\section*{Will Ti survive on GaN? Inferring a tie line from noisy free energies}

\subsection*{Criterion}

A metal $M$ is stable on a compound $AB$ if the two coexist at equilibrium, that is, if a tie line joins them. Take bulk phases of fixed composition at fixed temperature and pressure: the elements, $AB$ as the sole $A$--$B$ compound, and binaries $M_xA$ and $M_yB$. Let $G$ be the formation free energy from the elements, per mole of $A$ or $B$ in the binaries and per mole of $AB$. Elements have $G=0$ and are included as $x=0$ or $y=0$.

Start with 1 mol $AB$ and $n>0$ mol $M$, and let $s$ mol of $AB$ react. The products hold $s$ mol of $A$ and $s$ mol of $B$, so
\begin{equation}
\Delta G_{\rm tot}\ge s\,\min_{x,y}\Delta_{xy},\qquad
\Delta_{xy}=G_{M_xA}+G_{M_yB}-G_{AB}.
\end{equation}
If every $\Delta_{xy}\ge 0$, no reaction lowers the free energy. If some $\Delta_{xy}<0$, a small extent with $s(x+y)\le n$ lowers it. Hence $M$ is stable on $AB$ if and only if every $\Delta_{xy}\ge0$.

\subsection*{Problem}

A model Ti/GaN contact at $900$~K and 1~bar has the assumed phases Ti, Ga, N$_2$, GaN, TiN and Ti$_2$Ga. Four readings, made for this exercise and rounded to whole kJ/mol, are given per mole of reaction as written:

\begin{center}
\begin{tabular}{llr}
 & Reaction & kJ/mol\\ \hline
$y_1$ & Ga + $\tfrac12$N$_2$ $\to$ GaN & $-35$\\
$y_2$ & Ti + $\tfrac12$N$_2$ $\to$ TiN & $-253$\\
$y_3$ & 2Ti + Ga $\to$ Ti$_2$Ga & $-110$\\
$y_4$ & GaN + 3Ti $\to$ TiN + Ti$_2$Ga & $-320$
\end{tabular}
\end{center}

Their errors are independent, with zero mean and an assumed standard deviation $\sigma=6$~kJ/mol, rounding included. Infer $g=G_{\rm GaN}$, $t=G_{\rm TiN}$ and $u=G_{\rm Ti_2Ga}$, and decide whether Ti is stable on GaN.

\subsection*{Solution}

The fourth reading measures $\Delta=t+u-g$, so four data fix three parameters. Minimise
\begin{equation}
S=(y_1-g)^2+(y_2-t)^2+(y_3-u)^2+e^2,\qquad e=y_4-(t+u-g).
\end{equation}
Setting the three derivatives to zero gives
\begin{equation}
\hat g=y_1-e,\qquad \hat t=y_2+e,\qquad \hat u=y_3+e.
\end{equation}
Inserting these into the definition of $e$ gives $e=r-3e$, hence
\begin{equation}
e=\frac r4,\qquad r=y_4-y_2-y_3+y_1 .
\end{equation}
Here $r=8$~kJ/mol, within its standard error $2\sigma$. The estimates are
\begin{equation}
\hat g=-37,\quad \hat t=-251,\quad \hat u=-108\quad\text{kJ/mol}.
\end{equation}

\subsection*{How the errors carry through}

For the first parameter,
\begin{equation}
\delta\hat g=\tfrac14(3\,\delta y_1+\delta y_2+\delta y_3-\delta y_4),\qquad
\sigma_{\hat g}^2=\tfrac{9+3}{16}\sigma^2=\tfrac34\sigma^2 .
\end{equation}
The same weights, up to order and sign, give $\hat t$ and $\hat u$ this variance too. Each parameter therefore has a standard error of $5.20$~kJ/mol.

The estimates share data, so their errors are correlated. Propagate $\hat\Delta=y_4-e$ directly:
\begin{equation}
\delta\hat\Delta=\tfrac14(3\,\delta y_4+\delta y_2+\delta y_3-\delta y_1),\qquad
\sigma_{\hat\Delta}=\tfrac{\sqrt3}{2}\sigma .
\end{equation}
Adding the three parameter variances as if independent would give $\tfrac32\sigma$, too large by $\sqrt3$.

\subsection*{Verdict}

The four pairs give, in kJ/mol:

\begin{center}
\begin{tabular}{lr}
Products & $\hat\Delta_{xy}$\\ \hline
Ga + N$_2$ & $37$\\
Ga + TiN & $-214$\\
Ti$_2$Ga + N$_2$ & $-71$\\
Ti$_2$Ga + TiN & $-322$
\end{tabular}
\end{center}

The last value lies $62.0$ standard errors below zero, so Ti is not stable on GaN in this model. Since this pair has the lowest $\hat\Delta_{xy}$, the free energy is least at $s=1$ when $n\ge3$: enough Ti consumes all the GaN, leaving TiN, Ti$_2$Ga and any excess Ti.

$\Delta G_{\rm tot}$ per mole of initial GaN is plotted against the amount $n$ of Ti supplied, at 900 K and 1 bar with the estimates $\hat g$, $\hat t$ and $\hat u$ held fixed. The lowest free energy falls steeply up to $n=1$, where all the GaN has become TiN and Ga, and more gently up to $n=3$ as further Ti turns the Ga into Ti$_2$Ga. Forming only the pair Ti$_2$Ga + TiN lowers the free energy less for $0<n<3$, but reaches the same minimum at $n=3$, beyond which both curves are flat.

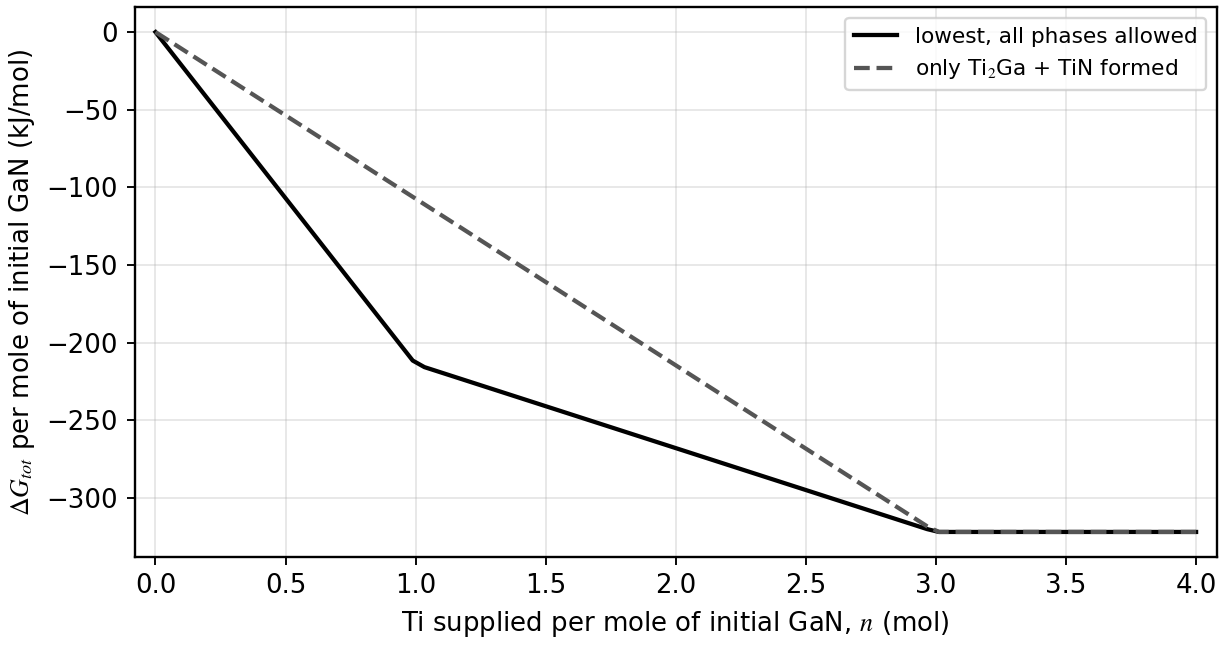

